# Critical film thickness for oxide–nitride selectivity: limits and scaling

## Model and conventions

A fluorocarbon film of thickness $h\ge 0$, deposited from a C₄F₈ plasma, covers a flat substrate that has been etched to a depth $z$. The results hold under these premises:

1. The substrate etches at the rate $Re^{-h/L}$, where $R$ is the bare-surface rate and $L$ is the attenuation length of the film.
2. The film is deposited at a net rate $G$, independent of $h$, which includes every loss that does not involve the substrate.
3. Etching a unit depth of substrate consumes a thickness $s$ of film.
4. $G$, $R$, $s$ and $L$ are positive constants, and at $t=0$ we have $h=h_0$ and $z=0$.
5. A film that reaches $h=0$ with $sR>G$ stays there: the deposit is consumed as it arrives, and the substrate etches at the rate $R$.

While a film is present,

$$\frac{dh}{dt}=G-sR\,e^{-h/L},\qquad \frac{dz}{dt}=R\,e^{-h/L}. \tag{1}$$

*Clearing* means that $h$ reaches zero. *Etch stop* means that $z$ tends to a finite limit as $t\to\infty$.

The subscripts o and n denote two model substrates standing for SiO₂ and Si₃N₄. They share $G$, $L$ and $h_0$ and differ in $R$ and $s$. The selectivity $S=z_o/z_n$ is the ratio of their etched depths at equal times.

## Dimensional analysis

The film equation involves six quantities, $h$, $t$, $h_0$, $G$, $sR$ and $L$, and two dimensions, length and time. By Buckingham's theorem they form four groups:

$$x=\frac{h}{L},\qquad x_0=\frac{h_0}{L},\qquad \tau=\frac{t}{t_0},\qquad a=\frac{sR}{G}.$$

Here $t_0=L/G$ is the time needed to deposit one attenuation length, and $a$ compares the bare-surface loss with the deposition. With the scaled depth $\zeta=sz/L$, Eq. (1) becomes

$$\frac{dx}{d\tau}=1-ae^{-x},\qquad \frac{d\zeta}{d\tau}=ae^{-x}. \tag{2}$$

A steady thickness depends on neither $t$ nor $h_0$, so it must be $L$ times a function of $a$. The film responds to the product $sR$, while $s$ separately sets the depth scale $L/s$.

## The critical thickness

Setting $dh/dt=0$ gives

$$h^*=L\ln a=L\ln\frac{sR}{G}. \tag{3}$$

A small displacement $\eta=h-h^*$ obeys $d\eta/dt=(sR/L)e^{-h^*/L}\eta=\eta/t_0$. **The steady state is unstable**, with the same growth time $t_0$ on both substrates. A thicker film suppresses the etching that consumes it and grows further, and a thinner film is consumed ever faster.

Near $a=1$ the threshold is $h^*=L[(a-1)-(a-1)^2/2+\dots]$. At any $a$, doubling $sR/G$ raises it by $L\ln 2$. For $a<1$ it is negative, and the film grows even from a bare surface.

We measure the starting point by its signed distance from the threshold, or by the initial ratio of loss to deposition:

$$\delta=\frac{h_0-h^*}{L},\qquad p=ae^{-x_0}=e^{-\delta}.$$

## Solution in time

The substitution $u=e^x$ makes the film equation linear, $du/d\tau=u-a$. Adding the two parts of Eq. (2) and integrating gives the balance $x+\zeta=x_0+\tau$. Hence, while the film is present,

$$x=x_0+\ln\!\left[p+(1-p)e^{\tau}\right],\qquad \zeta=-\ln\!\left[1-p\,(1-e^{-\tau})\right]. \tag{4}$$

At $\delta=0$ the film keeps the thickness $h^*$ and the substrate etches at the rate $G/s$. The outcomes on either side are expressed by one function,

$$F(y)=-\ln(1-e^{-y}),\qquad y>0.$$

**Above the threshold** ($\delta>0$, $p<1$) the film grows without bound and the etch stops at the depth

$$z_\infty=\frac{L}{s}F(\delta). \tag{5}$$

**Below the threshold** ($\delta<0$, $p>1$) the film clears. Setting $x=0$ in Eq. (4) gives the clearing time

$$t_c=t_0\ln\frac{a-1}{a-e^{x_0}}=t_0\left[F(|\delta|)-F(\ln a)\right]. \tag{6}$$

By the balance, the depth at that moment is $(h_0+Gt_c)/s$. Afterwards the substrate etches at its bare rate, with a delay $t_d$:

$$z=R\,(t-t_d),\qquad t_d=\left(1-\frac1a\right)t_c-\frac{h_0}{sR}. \tag{7}$$

## Near and far from the threshold

Writing $1-e^{-y}=2e^{-y/2}\sinh(y/2)$ gives the small-$y$ form of $F$, and the logarithmic series gives the large-$y$ form:

$$F=\ln\frac1y+\frac y2-\frac{y^2}{24}+\dots,\qquad F=e^{-y}+\frac12e^{-2y}+\dots \tag{8}$$

The definition can be written $e^{-y}+e^{-F}=1$, so $F$ is a decreasing function that is its own inverse. We take its fixed point, $y=\ln2$, as the crossover between the logarithmic and exponential regimes.

| $y$ | $F(y)$ | $\ln(1/y)+y/2$ | $e^{-y}+e^{-2y}/2$ |
|---|---|---|---|
| 0.1 | 2.35 | 2.35 | 1.31 |
| $\ln 2$ | 0.693 | 0.713 | 0.625 |
| 3 | 0.0511 | 0.401 | 0.0510 |

Close to the threshold, at fixed $a>1$, Eqs. (5) and (6) become

$$z_\infty\simeq\frac Ls\left[\ln\frac1\delta+\frac\delta2\right],\qquad t_c\simeq t_0\left[\ln\frac{1-1/a}{|\delta|}+\frac{|\delta|}{2}\right].$$

Both diverge logarithmically. To leading order, halving the distance from the threshold adds $(L/s)\ln2$ to the depth lost on the stopping side, or $t_0\ln 2$ to the wait on the clearing side.

## Limits of each parameter

Varying one parameter with the others fixed, the outcome changes where $p=1$:

| Parameter | Small values | Threshold | Large values |
|---|---|---|---|
| $G$ | clears | $sR\,e^{-h_0/L}$ | stops |
| $sR$ | stops | $G\,e^{h_0/L}$ | clears |
| $h_0$ (for $a>1$) | clears | $L\ln a$ | stops |
| $L$ (for $a>1$, $h_0>0$) | stops | $h_0/\ln a$ | clears |

The logarithmic regime $|\delta|<\ln 2$ extends a factor of 2 to either side of the threshold in $G$ or $sR$, and in $h_0$ it covers the values $h_0\ge0$ that lie within $L\ln2$ of $h^*$.

### Large $G$ or $h_0$; small $s$, $R$ or $L$

Each of these limits sends $p\to0$, provided that $h_0>0$ in the case of small $L$. Expanding Eq. (5) gives

$$z_\infty=\frac{RL}{G}\,e^{-h_0/L}\left[1+\frac p2+O(p^2)\right]. \tag{9}$$

The leading term is the initial etch rate multiplied by $t_0$, and it is independent of $s$. Film consumption enters through the correction $p/2$, which increases the loss.

### Small $G$; large $s$ or $R$

Here $a\to\infty$ at fixed $x_0$. Expanding $t_c/t_0=\ln(1-1/a)-\ln(1-e^{x_0}/a)$ in $1/a$ gives

$$t_c=\frac{L}{sR}\left(e^{x_0}-1\right)\left[1+\frac{e^{x_0}+1}{2a}+O(a^{-2})\right]. \tag{10}$$

The leading term is independent of $G$, so the time scale changes from $L/G$ to $L/(sR)$. Deposition enters through the correction and lengthens the clearing time.

### Small $h_0$ or large $L$

Both limits send $x_0\to0$ at fixed $a$. For $a>1$, expanding Eq. (6) gives

$$t_c=\frac{h_0}{sR-G}\left[1+\frac{a\,x_0}{2(a-1)}+O(x_0^2)\right].$$

The film thins at the unattenuated net rate $sR-G$, and the correction is small for $x_0\ll1-1/a$. For $a<1$ the etch stops, and Eq. (5) gives

$$z_\infty=\frac Ls\left[\ln\frac{1}{1-a}-\frac{a\,x_0}{1-a}+O(x_0^2)\right].$$

### Short and long times

For $h_0>0$, expanding Eq. (4) in $\tau$ gives

$$z=Re^{-x_0}\,t\left[1+\frac{p-1}{2}\,\tau+O(\tau^2)\right]. \tag{11}$$

The etch accelerates below the threshold and slows above it. At long times a cleared substrate follows Eq. (7), while a stopping substrate approaches its limit as

$$z=z_\infty-\frac Ls\,\frac{p}{1-p}\,e^{-\tau}+O(e^{-2\tau}). \tag{12}$$

The crossover time on the clearing side is $t_c$. On the stopping side we define it as the time at which the rate $d\zeta/d\tau=p/[p+(1-p)e^\tau]$ has halved:

$$t_{1/2}=t_0\ln\frac{2-p}{1-p}.$$

This tends to $t_0(\ln2+p/2)$ for small $p$ and to $t_0[\ln(1/\delta)+3\delta/2]$ near the threshold.

## The selectivity window

The oxide clears while the nitride stops when $p_n<1<p_o$, that is, when

$$h_n^*<h_0<h_o^*. \tag{13}$$

Since $h_0\ge0$, such a window requires $a_o>1$ as well as a contrast

$$\Gamma=\frac{s_oR_o}{s_nR_n}=\frac{p_o}{p_n}>1.$$

For $a_n\ge1$ its width is $L\ln\Gamma$, so a change in $G$ shifts the window without changing its width. For $a_n<1<a_o$ it runs from zero to $h_o^*$, and it closes when $G$ reaches $s_oR_o$. At fixed $h_0$, the same condition reads

$$s_nR_n\,e^{-h_0/L}<G<s_oR_o\,e^{-h_0/L}.$$

### Selectivity against time

At short times the common attenuation factor in Eq. (11) cancels:

$$S=\frac{R_o}{R_n}\left[1+\frac{p_o-p_n}{2}\,\tau+O(\tau^2)\right].$$

At long times inside the window, Eqs. (7) and (12) give

$$S=\frac{R_o\,(t-t_{d,o})}{z_{\infty,n}}\left[1+\frac{p_n\,e^{-\tau}}{(1-p_n)F(\delta_n)}+O(e^{-2\tau})\right].$$

The selectivity thus starts at the bare-rate ratio and ends by growing linearly with time.

On either side of the window it has a finite limit. Below the window both films clear, and $S\simeq(R_o/R_n)[1+(t_{d,n}-t_{d,o})/t]$ at long times. Above it both etches stop, and $S\to s_nF(\delta_o)/[s_oF(\delta_n)]$. By Eq. (9), this limit is $(R_o/R_n)[1+(p_o-p_n)/2+\dots]$ for thick films.

### Small and large contrast

Inside the window the two distances from threshold satisfy $\delta_n+|\delta_o|=\ln\Gamma$. Raising $h_0$ therefore reduces the nitride loss at the cost of a longer oxide clearing time. Because $\delta_n<\ln\Gamma$, the final loss has a lower bound:

$$z_{\infty,n}>z_{\min}=\frac{L}{s_n}F(\ln\Gamma)=\frac{L}{s_n}\ln\frac{\Gamma}{\Gamma-1}.$$

The bound is approached as $h_0\to h_o^*$, where $t_c$ diverges.

- For $\Gamma=1+\epsilon$ with small $\epsilon$, $z_{\min}\simeq(L/s_n)[\ln(1/\epsilon)+\epsilon]$.
- For large $\Gamma$, $z_{\min}\simeq(L/s_n)[1/\Gamma+1/(2\Gamma^2)]$.

The crossover lies at $\Gamma=2$. Placing both substrates outside their logarithmic regimes requires $\ln\Gamma>2\ln2$, or $\Gamma>4$.

### The window with tolerances

Suppose the final nitride loss must not exceed $z_{\max}$ and the oxide must clear within $t_{\max}$. Inverting Eqs. (5) and (6), and using the fact that $F$ is its own inverse, gives

$$h_n^*+L\,F\!\left(\frac{s_nz_{\max}}{L}\right)\le h_0\le L\ln\!\left[a_o-(a_o-1)e^{-t_{\max}/t_0}\right]. \tag{14}$$

The limits tend to those of Eq. (13) as both tolerances grow.

## Numbers for a C₄F₈-derived film on SiO₂ and Si₃N₄

We assume $L$ = 1.5 nm and $G$ = 0.5 nm/s, together with the values of $R$ and $s$ in the table. All results below belong to this model and are not properties of the real materials. The initial thickness is set to $h_0$ = 2 nm.

| Quantity | Model oxide | Model nitride |
|---|---|---|
| $R$ (nm/s), assumed | 6 | 4 |
| $s$, assumed | 0.8 | 0.2 |
| $a$ | 9.60 | 1.60 |
| $h^*$ (nm) | 3.39 | 0.705 |
| $\delta$ | −0.928 | 0.863 |
| $p$ | 2.53 | 0.422 |

The time scale is $t_0$ = 3 s, the contrast is $\Gamma$ = 6, and the window is 2.69 nm wide. The chosen $h_0$ lies inside it. It remains inside for $G$ between 0.211 and 1.27 nm/s or, at the assumed $G$, for $L$ between 0.884 and 4.26 nm.

The oxide clears after 1.18 s and then etches with a delay of 0.639 s. The nitride rate halves after 3.01 s, and the final nitride loss is 4.11 nm, compared with the bound $z_{\min}$ = 1.37 nm. Both values of $|\delta|$ exceed $\ln2$. The two-term forms for this regime, Eqs. (10) and (9), give 1.09 s for the clearing time and 3.83 nm for the loss.

After 60 s of etching, Eqs. (4) and (7) give:

| $h_0$ (nm) | Outcome | $z_o$ (nm) | $z_n$ (nm) | $S$ |
|---|---|---|---|---|
| 0.5 | both clear | 360 | 238 | 1.51 |
| 1 | oxide clears, nitride stops | 359 | 12.9 | 27.8 |
| 2 | oxide clears, nitride stops | 356 | 4.11 | 86.7 |
| 3 | oxide clears, nitride stops | 342 | 1.83 | 187 |
| 4 | both stop | 2.06 | 0.884 | 2.33 |

In the three rows inside the window, $S$ is more than ten times the bare-rate ratio of 1.50. In the two rows outside it, $S$ is less than twice that ratio.

Each etched depth drops steeply at its own threshold, the nitride at $h_n^*$ = 0.705 nm and the oxide at $h_o^*$ = 3.39 nm, so a wide gap opens between them across the window. The curves show $z_o$ and $z_n$ against $h_0$ after 60 s of etching, from Eqs. (4) and (7) with the assumed $L$, $G$, $R$ and $s$. On the logarithmic axis their vertical separation measures $\ln S$.

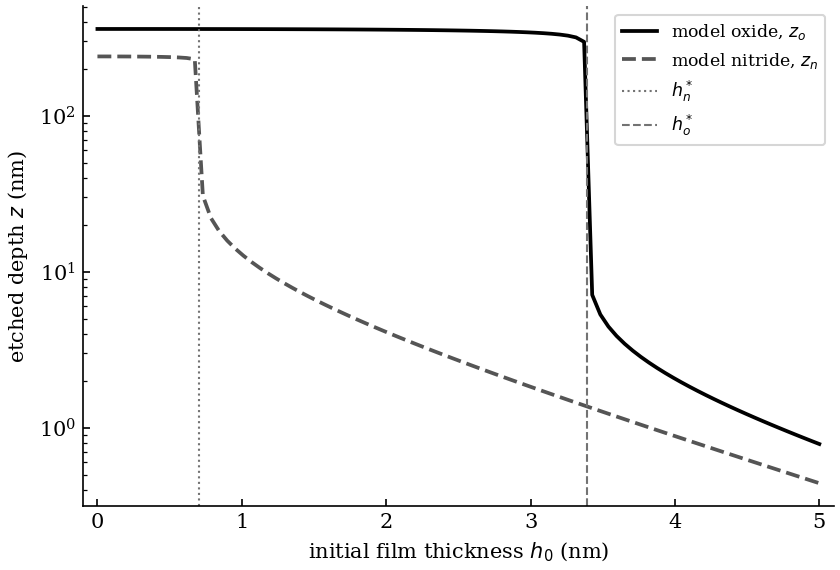

With tolerances $z_{\max}$ = 3 nm and $t_{\max}$ = 5 s, Eq. (14) restricts $h_0$ to between 2.37 and 3.11 nm. This interval is 28% of the full window. The starting thickness of 2 nm satisfies Eq. (13) but exceeds the allowed nitride loss, and it must be raised by at least 0.37 nm to meet both tolerances.